LOGARITHMIC CAP ON WIRE STRESS FROM SHEAR-THINNING OXIDE

STATEMENT

A cylindrical silicon core of radius a carries a concentric oxide shell of outer radius b. The silicon surface recedes at speed v > 0, and each unit volume of consumed silicon becomes g > 1 unit volumes of oxide. The oxide flows as an Eyring fluid with low-stress viscosity η₀ and activation volume V at absolute temperature T; k is the Boltzmann constant. Define

M = η₀ (g − 1) v V / (kT a),  L = ln(b/a),  m = M a²/b².

Let P = −σ_rr(a) be the compressive radial stress that the oxide exerts on the core. When m is large,

P ≈ (4kT/V) [L ln(2M) − L²].

At fixed T, V, a and b, this stress grows logarithmically with η₀ and with v. More precisely, for m > 1/2,

P = (4kT/V) [L ln(2M) − L² + δ],  0 < δ < L/(4m²).

The closed form is therefore a lower bound on P, and adding L/(4m²) inside the bracket gives an upper bound.

PREMISES AND CONVENTIONS

1. Tensile stress is positive. Stresses are measured relative to the pressure of the surrounding gas.

2. The geometry and the growth are axisymmetric and uniform along the wire. The oxide has no axial velocity.

3. The oxide is incompressible and purely viscous. Elastic strain, inertia, surface tension and interface tension are left out, as is the rate of elastic displacement of the core surface.

4. The speed v is the instantaneous recession speed of the silicon surface, not the rate of increase of the oxide thickness. Any influence of stress on the reaction is contained in the value of v.

5. With τ = (σ_θθ − σ_rr)/2 as the shear stress and γ̇ as the engineering shear rate, the flow law is

τ = η γ̇,  η = η₀ (τ/τ₀)/sinh(τ/τ₀),  τ₀ = 2kT/V.

As τ → 0, η tends to η₀.

PROOF

Step 1: velocity of the oxide

Per unit length of wire, silicon is consumed at the volume rate 2πa v, and oxide is produced at the rate g·2πa v. Of this oxide, 2πa v fills the space vacated by the silicon. The remainder must move outward through the circle r = a. The radial oxide velocity there is therefore

u(a) = (g − 1) v.

Incompressibility without axial flow requires (1/r) d(ru)/dr = 0, so ru is constant and

u(r) = (g − 1) v a/r.

The volume budget confirms this field. The shell's cross-section grows at the rate 2π[b u(b) + a v] = 2πg a v, which is the rate of oxide production.

Step 2: shear rate

The radial and hoop strain rates are

e_rr = du/dr = −(g − 1) v a/r²,
e_θθ = u/r = +(g − 1) v a/r².

The maximum engineering shear rate in the cross-sectional plane is the difference of these principal rates:

γ̇ = e_θθ − e_rr = 2(g − 1) v a/r².

It is positive, so the hoop stress exceeds the radial stress.

Step 3: shear stress

Inserting η into τ = ηγ̇ and cancelling the common factor τ > 0 gives

sinh(τ/τ₀) = η₀ γ̇/τ₀.

With τ₀ = 2kT/V and the shear rate from Step 2, the right-hand side becomes

η₀ · 2(g − 1) v a/r² · V/(2kT) = M a²/r².

Hence

τ(r) = (2kT/V) asinh(M a²/r²).

The dimensionless argument falls from M at the core to m at the outer surface.

Step 4: radial force balance

Without inertia or body force, axisymmetric equilibrium reads

dσ_rr/dr = (σ_θθ − σ_rr)/r = 2τ/r.

The outer surface carries no stress relative to the gas, so σ_rr(b) = 0. Integration from a to b gives

P = −σ_rr(a) = ∫ from a to b of (2τ/r) dr.

Continuity of traction transfers this radial stress to the core. Substituting s = ln(r/a), for which dr/r = ds and a²/r² = exp(−2s), yields

P = (4kT/V) ∫ from 0 to L of asinh[M exp(−2s)] ds.  (A)

Equation (A) holds under the premises for every M > 0.

Step 5: separation of the logarithm

For x > 0,

asinh x = ln[x + √(x² + 1)] = ln(2x) + ε(x),

where

ε(x) = ln{[1 + √(1 + 1/x²)]/2}.

Write ε = ln(1 + z), with z = [√(1 + 1/x²) − 1]/2 > 0. The inequality ln(1 + z) < z, together with √(1 + w) < 1 + w/2 for w > 0, gives

0 < ε(x) < 1/(4x²).

Put x = M exp(−2s) in equation (A). The logarithmic part is elementary:

∫ from 0 to L of [ln(2M) − 2s] ds = L ln(2M) − L².

The remainder is δ = ∫ from 0 to L of ε ds. Throughout the shell x ≥ m, with equality only at the outer surface, so 0 < δ < L/(4m²). This proves the stated bounds.

Step 6: meaning of the condition on m

Since M = m exp(2L), the leading bracket can be written

L ln(2M) − L² = L [ln(2m) + L].

It is positive for m > 1/2. The excess of P over the closed form, divided by the closed form, is then smaller than

1/{4m² [ln(2m) + L]}.

This tends to zero as m → ∞, whatever the ratio b/a. This completes the proof.

CONSEQUENCES

Sensitivity to viscosity and speed. Differentiating equation (A) at fixed T, V, a and b gives

dP/d(ln M) = (4kT/V) ∫ from 0 to L of x/√(1 + x²) ds,  x = M exp(−2s).

Because dx/ds = −2x, the integral equals [asinh M − asinh m]/2. Therefore

dP/d(ln M) = τ(a) − τ(b).

The integrand is smaller than 1, so this derivative is smaller than 4kT L/V for every M. Multiplying η₀ or v by a factor f > 1 thus raises P by less than (4kT/V) L ln f. For large m, the increase approaches this value.

Comparison with constant viscosity. Replacing asinh x by x in equation (A) gives the stress for η = η₀:

P_N = 2η₀ (g − 1)(v/a)(1 − a²/b²).

This is proportional to both η₀ and v. Since asinh x < x for x > 0, shear thinning gives P < P_N at the same speed and geometry.

Equivalent radius. The closed form is also

P ≈ (4kT/V) ln(b/a) ln(2Ma/b).

At r = √(ab), the argument of the Eyring law is Ma/b. The logarithmic form of τ at this geometric-mean radius, multiplied by 2L, therefore gives the closed form for the whole shell.

NUMERICAL ILLUSTRATION

Consider a model silicon nanowire in dry oxygen at T = 1123 K, with core radius a = 10 nm and outer oxide radius b = 20 nm. The assumed parameters are η₀ = 10¹⁵ Pa s, V = 0.5 nm³, g = 2.2 and v = 0.001 nm/s. The resulting stresses belong to this model.

The stress scale is 4kT/V = 124 MPa. The dimensionless quantities are

L = 0.693,  M = 3870,  m = 967.

Here m exceeds 1/2, and the bound in Step 6 limits the relative excess over the closed form to less than 3.2 × 10⁻⁸. The compressive radial stress at the core is

P ≈ (4kT/V) [L ln(2M) − L²] = 710 MPa.

Numerical integration of equation (A) gives 710 MPa. With constant viscosity η₀, the same flow would give P_N = 180 GPa.

A tenfold increase in v at the same temperature and radii raises the closed-form stress by (4kT/V) L ln 10 = 198 MPa, to 908 MPa, whereas it multiplies P_N by ten.

Recession speed v is varied in the figure on a logarithmic axis, with T = 1123 K, a = 10 nm, b = 20 nm, η₀ = 10¹⁵ Pa s, V = 0.5 nm³ and g = 2.2 held fixed; the curves give P from equation (A) and from the closed form. The closed form is a straight line that lies below the full result at low speed, and the two merge as v rises beyond the mark at m = 1/2. From there on, each decade in v adds nearly the same 198 MPa.

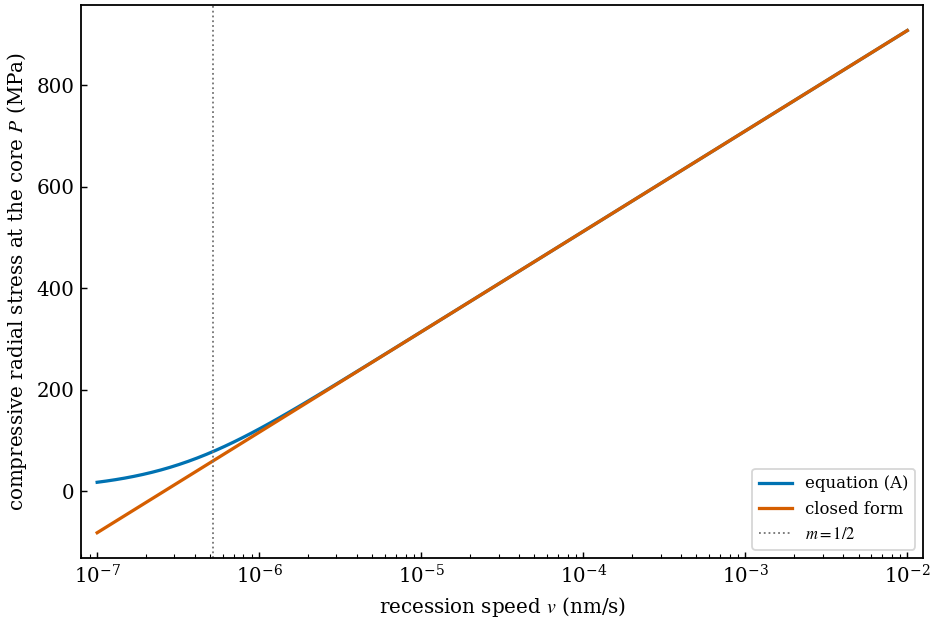

